# Exponentially narrow Mathieu stability zones

**Lecturer:** Take Mathieu's equation $y_{zz}+(a-2q\cos 2z)y=0$ with $q=h^2$ and $h>0$. A stability zone is an interval of $a$ in which a solution obeys $y(z+\pi)=e^{i\pi\nu}y(z)$ with real $\nu$. Zone $n=0,1,2,\dots$ runs from $a_n$, whose periodic or antiperiodic solution is even about the barrier top $z=0$, to $b_{n+1}$, whose solution is odd about it. For fixed $n$ and $h\to\infty$ we shall derive, twice,

$$W_n\equiv b_{n+1}-a_n=\frac{2^{4n+5}}{n!}\sqrt{\frac2\pi}\,h^{n+3/2}e^{-4h}\left[1-\frac{6n^2+14n+7}{32h}+O(h^{-2})\right].\tag{1}$$

**Student:** Each well is nearly harmonic. Why not expand both edges in $1/h$ and subtract?

**Lecturer:** Because $e^{-4h}$ vanishes faster than every power of $1/h$, so the two series would be identical. We need expressions for the width itself, in which power corrections become relative corrections.

Set $x=z-\pi/2$, $E=a+2h^2$ and $m=2n+1$. A well then sits at $x=0$, and

$$y''+(E-4h^2\sin^2x)\,y=0.\tag{2}$$

Both routes use the monic Hermite polynomials

$$He_j(\xi)=\xi^j-\tfrac12j(j-1)\xi^{j-2}+\tfrac18j(j-1)(j-2)(j-3)\xi^{j-4}-\dots$$

They obey $He_j''-\xi He_j'=-jHe_j$, $He_j'=jHe_{j-1}$ and $\xi He_j=He_{j+1}+jHe_{j-1}$. With weight $e^{-\xi^2/2}$ they are orthogonal and have squared norm $\sqrt{2\pi}\,j!$.

## First route: a Wronskian at the barrier top

**Lecturer:** Let $y$ be the $n$th state of one well, isolated by requiring $y(\pm3\pi/4)=0$, and let $N=\int y^2dx$. It has parity $(-1)^n$, as do the two edge solutions $Y_\pm$, whose eigenvalues are $E_\pm$. Green's identity gives

$$(E_\pm-E)\int_0^{\pi/2}yY_\pm\,dx=\left[Y_\pm y'-yY_\pm'\right]_{x=\pi/2}.$$

Take $Y_\pm\simeq y(x)\pm y(\pi-x)$. The integral is then $N/2$. At the barrier top $Y_+=2y$ and $Y_+'=0$, while $Y_-=0$ and $Y_-'=2y'$. Hence $E_\pm-E=\pm4yy'/N$ and

$$W_n=-\frac{8\,y(\pi/2)\,y'(\pi/2)}{N}.\tag{3}$$

**Student:** But the barrier top is far outside the harmonic region. You can't insert an oscillator function there.

**Lecturer:** We need one expansion for $N$ and another for the numerator. Write $y=e^{-2h(1-\cos x)}u$, which turns (2) into

$$u_{xx}-4h\sin x\,u_x+(E-2h\cos x)u=0.\tag{4}$$

In the well use $\xi=4\sqrt h\,t$ with $t=\sin(x/2)$. The exponential factor becomes $e^{-\xi^2/4}$, and with primes for $\xi$ derivatives

$$u''-\xi u'+\frac{E-2h}{4h}u+\frac{\xi^2(u-u''+\xi u')-\xi u'}{16h}=0.$$

At leading order $u=He_n$ and $E=2mh$. On $He_n$ the numerator of the last term equals

$$(n+1)He_{n+2}+(2n^2+2n+1)He_n+n^2(n-1)He_{n-2}.$$

The middle term shifts the eigenvalue and the other two correct the function:

$$E=2mh-\frac{m^2+1}{8},\qquad u=He_n+\frac{(n+1)He_{n+2}-n^2(n-1)He_{n-2}}{32h}.\tag{5}$$

Since $dx=(1+\xi^2/32h+\dots)\,d\xi/(2\sqrt h)$, orthogonality gives

$$N=n!\sqrt{\frac{\pi}{2h}}\left[1+\frac{2n+1}{32h}\right].\tag{6}$$

Under the barrier keep $x$ fixed and put $u=KA(x)[1+g(x)/h]$ with a constant $K$. Orders $h$ and $1$ of (4) are

$$2\sin x\,A'=(m-\cos x)A,\qquad 4\sin x\,g'=\frac{A''}{A}-\frac{m^2+1}{8}.$$

They are solved by

$$A=\frac{\tan^n(x/2)}{\cos(x/2)},\qquad g=\frac{4m-(m^2+3)\cos x}{32\sin^2x}.$$

**Student:** For $n\ge2$ your $g$ diverges at the well. How can that fix $K$ to order $1/h$?

**Lecturer:** Match in the range $h^{-1/2}\ll x\ll1$, where both forms of $u$ are series in $t$ and $1/h$. The divergent term reproduces the second term of $He_n$. To find $K$, compare the coefficients of $t^n$, which omitted orders change by a relative $O(h^{-2})$. From (5) that coefficient is

$$(4\sqrt h)^n\left[1-\frac{(n+1)^2(n+2)}{64h}\right].$$

On the barrier side,

$$A=t^n\left[1+\frac{n+1}{2}t^2+\dots\right],\qquad g=-\frac{n(n-1)}{32t^2}+\frac{(n+1)(n+2)}{32}+\dots,$$

so the coefficient is $K[1+(n+1)^2(4-n)/64h]$. Therefore

$$K=(4\sqrt h)^n\left[1-\frac{3(n+1)^2}{32h}\right].$$

At $x=\pi/2$ we have $A^2=2$, $g=m/8$ and $y'/y=-2h(1-m/4h)$. The factor $1+m/4h$ in $y^2$ cancels the correction in $y'/y$, leaving $-yy'=4hK^2e^{-4h}$. Inserting this and (6) in (3),

$$W_n=\frac{32h\,(16h)^ne^{-4h}}{n!\sqrt{\pi/2h}}\left[1-\frac{6(n+1)^2+2n+1}{32h}\right],$$

which is (1).

## Second route: the Fourier recurrence

**Student:** You guessed the edge solutions by adding two tails. Can you reach the result without that guess?

**Lecturer:** Yes. Insert $y=\sum_k f(\nu+2k)e^{i(\nu+2k)x}$ in (2). The coefficients obey

$$q\,[f(p+2)+f(p-2)]=(p^2-a)f(p).\tag{7}$$

Treat $p$ as a complex variable, and select the solution that decays as $p\to+\infty$ by writing

$$f(p)=\frac{(h/2)^p}{\Gamma(1+p/2)^2}\,r(p),\qquad r(+\infty)=1.\tag{8}$$

Then

$$r(p-2)=\left(1-\frac{a}{p^2}\right)r(p)-\frac{q^2\,r(p+2)}{p^2(p+2)^2}.$$

The departures from $r(p-2)=r(p)$ are summable along $p+2k$, so iteration from infinity converges. Their sum also tends to zero as $|\mathrm{Im}\,p|\to\infty$ at bounded $\mathrm{Re}\,p$, so $r\to1$ there too. Running (7) downward continues $f$ to an entire function.

**Student:** Decay at one end isn't enough. The Fourier series needs decay at both.

**Lecturer:** The function $f(-p)$ also solves (7), and it decays at the other end. The two must be proportional on the points $\nu+2k$, which means $\Omega(\nu)=0$ for

$$\Omega(p)=f(p)f(-p-2)-f(p+2)f(-p).$$

By (7), $\Omega$ has period 2, and it is entire. For large $|\mathrm{Im}\,p|$ the first product dominates, and the reflection formula for $\Gamma$ reduces it to $4\sin^2(\pi p/2)/\pi^2q$. This growth excludes harmonics beyond $e^{\pm i\pi p}$ and fixes the coefficients of those two. Thus

$$\Omega(\nu)=\Omega(0)+\frac{4}{\pi^2q}\sin^2\frac{\pi\nu}{2}.\tag{9}$$

At the edge with $\nu=0$ we have $\Omega(0)=0$ and $f(-2k)=(-1)^nf(2k)$. Differentiate (7) with respect to $a$ for each of the two solutions, multiply by the other solution, and sum over the half of the lattice on which the differentiated one decays. The sums telescope to

$$\frac{\partial\Omega}{\partial a}=-\frac1q\sum_kf(2k)f(-2k)=-\frac{(-1)^nZ}{q},\qquad Z=\sum_kf(2k)^2.$$

Linearising $\Omega(0)$ in $a$ across the zone, (9) gives

$$a(\nu)-a(0)=(-1)^nW_n\sin^2\frac{\pi\nu}{2},\qquad W_n=\frac{4}{\pi^2Z}.\tag{10}$$

**Student:** I see no tunnelling there. Where is the exponential?

**Lecturer:** In $Z$, because (8) fixes the scale of $f$ at infinity while the sum comes from $p$ of order $\sqrt h$. In that central region put $\eta=p/\sqrt h$ and expand the differences in (7):

$$f_{\eta\eta}+\left(\frac{E}{4h}-\frac{\eta^2}{4}\right)f+\frac{f_{\eta\eta\eta\eta}}{3h}=0.$$

The functions $D_j=e^{-\eta^2/4}He_j(\eta)$ obey $2D_j'=jD_{j-1}-D_{j+1}$, so

$$16D_n''''=D_{n+4}-(4n+6)D_{n+2}+3(2n^2+2n+1)D_n+\dots$$

The dots are multiples of $D_{n-2}$ and $D_{n-4}$, which are orthogonal to $D_n$ and whose polynomial factors $He_{n-2}$ and $He_{n-4}$ contain no $\eta^n$. First-order perturbation theory gives $E=2mh-(m^2+1)/8$ afresh, and

$$f=M\left[D_n+\frac{D_{n+4}-(8n+12)D_{n+2}+\dots}{192h}\right].\tag{11}$$

Replacing the sum, whose step in $\eta$ is $2/\sqrt h$, by an integral gives $Z=\tfrac12\sqrt{2\pi h}\,n!\,M^2$.

To carry the normalisation from infinity to $M$, write $f=e^{w(p)}$. Taylor expansion turns (7) into

$$2e^{2w''+\dots}\cosh\left(2w'+\tfrac43w'''+\dots\right)=2+\frac{p^2-E}{h^2}.$$

Set $p=2hS$, $S=\sinh\theta$, $C=\cosh\theta$ and

$$w'=-\theta+\frac{\alpha(\theta)}{h}+\frac{G_\theta}{2Ch^2},$$

where a subscript $\theta$ denotes a derivative. The leading order is satisfied, and the next two require

$$\alpha=\frac{mC-\cosh2\theta}{4SC^2},$$

$$2SG_\theta=\cosh2\theta\left(\frac{\alpha_\theta}{C}+\frac1{2C^2}+2\alpha^2\right)+4S\alpha-\frac{2S^2}{3C^2}-\frac{m^2+1}{16}.$$

Integrating with $dp=2hC\,d\theta$,

$$f=\frac{\tanh^{m/2}(\theta/2)}{\pi h\sqrt{2\sinh2\theta}}\exp\left[2h(C-\theta S)+\frac Gh\right],\tag{12}$$

$$G=\frac{4m-(m^2+3)C}{32S^2}+\frac{3m^2-2}{48C}+\frac{m}{8C^2}+\frac{5}{48C^3}.$$

**Student:** You slipped in a constant of integration.

**Lecturer:** It is fixed by (8). As $p\to\infty$, $G$ vanishes and (12) tends to $(eh/p)^p/\pi p$, which is Stirling's form of (8).

Now match for $\sqrt h\ll p\ll h^{3/4}$. There

$$2h(C-\theta S)=2h-\frac{\eta^2}{4}+\frac{\eta^4}{192h}+\dots$$

Divide both (11) and (12) by the exponential of this expression and compare the coefficients of $\eta^n$. Equation (11) gives

$$Me^{-2h}\left[1+\frac{2n^3+7n^2+11n+5}{64h}\right].$$

In (12), with $S=\eta/(2\sqrt h)$, use

$$\frac{\tanh^{m/2}(\theta/2)}{\sqrt{\sinh2\theta}}=\frac{S^n}{2^{n+1}}\left[1-\frac{2n+3}{8}S^2+\dots\right],\qquad G=-\frac{n(n-1)}{8S^2}+\frac{3n^2+7n+3}{16}+\dots$$

The coefficient is

$$\frac{1}{\sqrt2\,\pi\,2^{2n+1}h^{1+n/2}}\left[1+\frac{2n^3+13n^2+25n+12}{64h}\right].$$

The cubic terms cancel in the ratio, so

$$M=\frac{e^{2h}}{\sqrt2\,\pi\,2^{2n+1}h^{1+n/2}}\left[1+\frac{6n^2+14n+7}{64h}\right].$$

By (10), $W_n=8/(\pi^2\sqrt{2\pi h}\,n!\,M^2)$, and this is (1) again.

## What each route assumes

**Student:** Both routes match onto Hermite functions. What do they share, and what is separate?

**Lecturer:** They share the premises that $q$ is real and positive, that $n$ stays fixed as $h\to\infty$, and that the local expansions are asymptotic in overlapping ranges. The $O(h^{-2})$ in (1) comes from counting orders, and we have derived no bound on it. For the bracket to be a small correction we need $6n^2+14n+7\ll32h$. Neither route uses a result of the other.

The first route uses reflection symmetry about the well and about the barrier top. It assumes that the edge solutions are the sum and difference of neighbouring well functions, and that the wall at $3\pi/4$ leaves the decaying tail at $\pi/2$ unchanged to every order in $1/h$. It delivers the two edges.

The second route uses the fact that the coefficient is a single cosine, which makes the recurrence three-term. Equation (9) holds for every $q>0$. After it we assumed that $\partial\Omega/\partial a$ is constant across a zone, that the sum $Z$ equals its integral to every order in $1/h$, and that (12) holds uniformly out to $p=\infty$. In return it delivers the dependence on $\nu$ across the zone.

## A model of H on Cu(100)

**Student:** Then turn it into a band width for hydrogen on copper.

**Lecturer:** Model the surface as a rigid square lattice on which an atom of mass $\mu$ moves in the plane, with potential

$$V=V_0\left[\sin^2(\pi X/d)+\sin^2(\pi Y/d)\right].$$

The Schrödinger equation separates. With $x=\pi X/d$, each factor obeys (2), where $E$ is its energy in units of $E_r=\pi^2\hbar^2/2\mu d^2$, and $4h^2=s\equiv V_0/E_r$. Define the hopping energy $J$ by writing the lowest band in one direction as a constant minus $2J\cos\pi\nu$. Equation (10) gives $J=E_rW_0/4$, so

$$\frac{J}{E_r}=\frac{4}{\sqrt\pi}\,s^{3/4}e^{-2\sqrt s}\left[1-\frac{7}{16\sqrt s}+O(s^{-1})\right].$$

Take an assumed period $d$ of 0.25 nm and an assumed barrier $V_0$ of 0.2 eV, with masses of 1.008 amu for H and 2.014 amu for D. For H, $E_r$ is 3.27 meV, $s$ is 61.1 and $J$ is 2.48 × 10⁻⁵ meV. The two directions add, so the lowest band has width $8J$, or 1.98 × 10⁻⁴ meV. For D it is 2.65 × 10⁻⁷ meV.

**Student:** For H your large parameter $h$ is just 3.91. I want a check that uses no expansion.

**Lecturer:** Diagonalise (7) as a matrix at $\nu=0$ and $\nu=1$, keeping $|k|\le15$. The widths $E_rW_n$ for one direction, in meV, are:

| Atom and zone | Leading term of (1) | With the bracket | Diagonalisation |
|---|---|---|---|
| H, $n=0$ | 1.05 × 10⁻⁴ | 9.92 × 10⁻⁵ | 9.90 × 10⁻⁵ |
| H, $n=1$ | 0.00657 | 0.00515 | 0.00514 |
| D, $n=0$ | 1.38 × 10⁻⁷ | 1.32 × 10⁻⁷ | 1.32 × 10⁻⁷ |

With the bracket, all three agree with the diagonalisation to within one percent. Without it, the two hydrogen widths are too large by 6.2 and 28 percent.

As $h$ grows, the ratio of $W_n$ to the leading term of (1) approaches 1 only slowly, and more slowly the higher the zone. The curves show the bracket of (1) for $n=0,1,2$, and the points show the same ratio from diagonalisation at $h=3$, at the hydrogen value 3.91 and at $h=5$. The bracket follows the points closely for the two lowest zones, while for $n=2$, where the correction is no longer small, a visible gap remains.

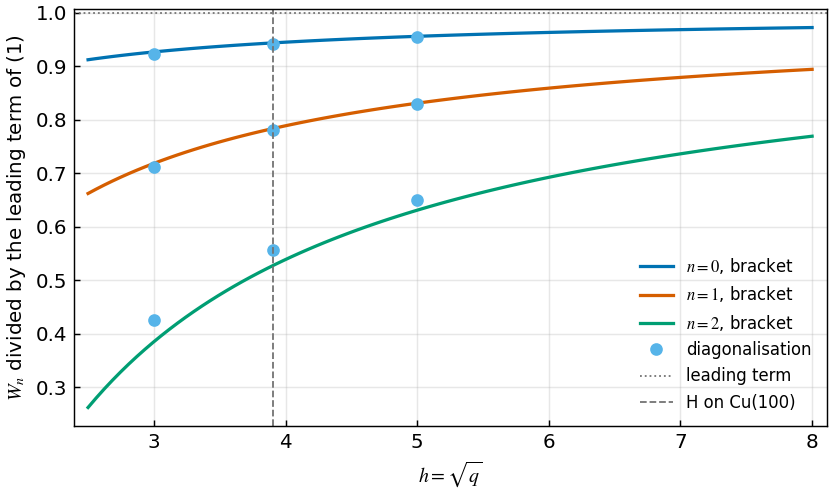

**Student:** And how strongly do they depend on the barrier you assumed?

**Lecturer:** At leading order $\partial\ln J/\partial\ln V_0=3/4-\sqrt s$, which is −7.07 for H. These widths therefore belong to the model: raising its barrier by one percent lowers $J$ by about 7 percent.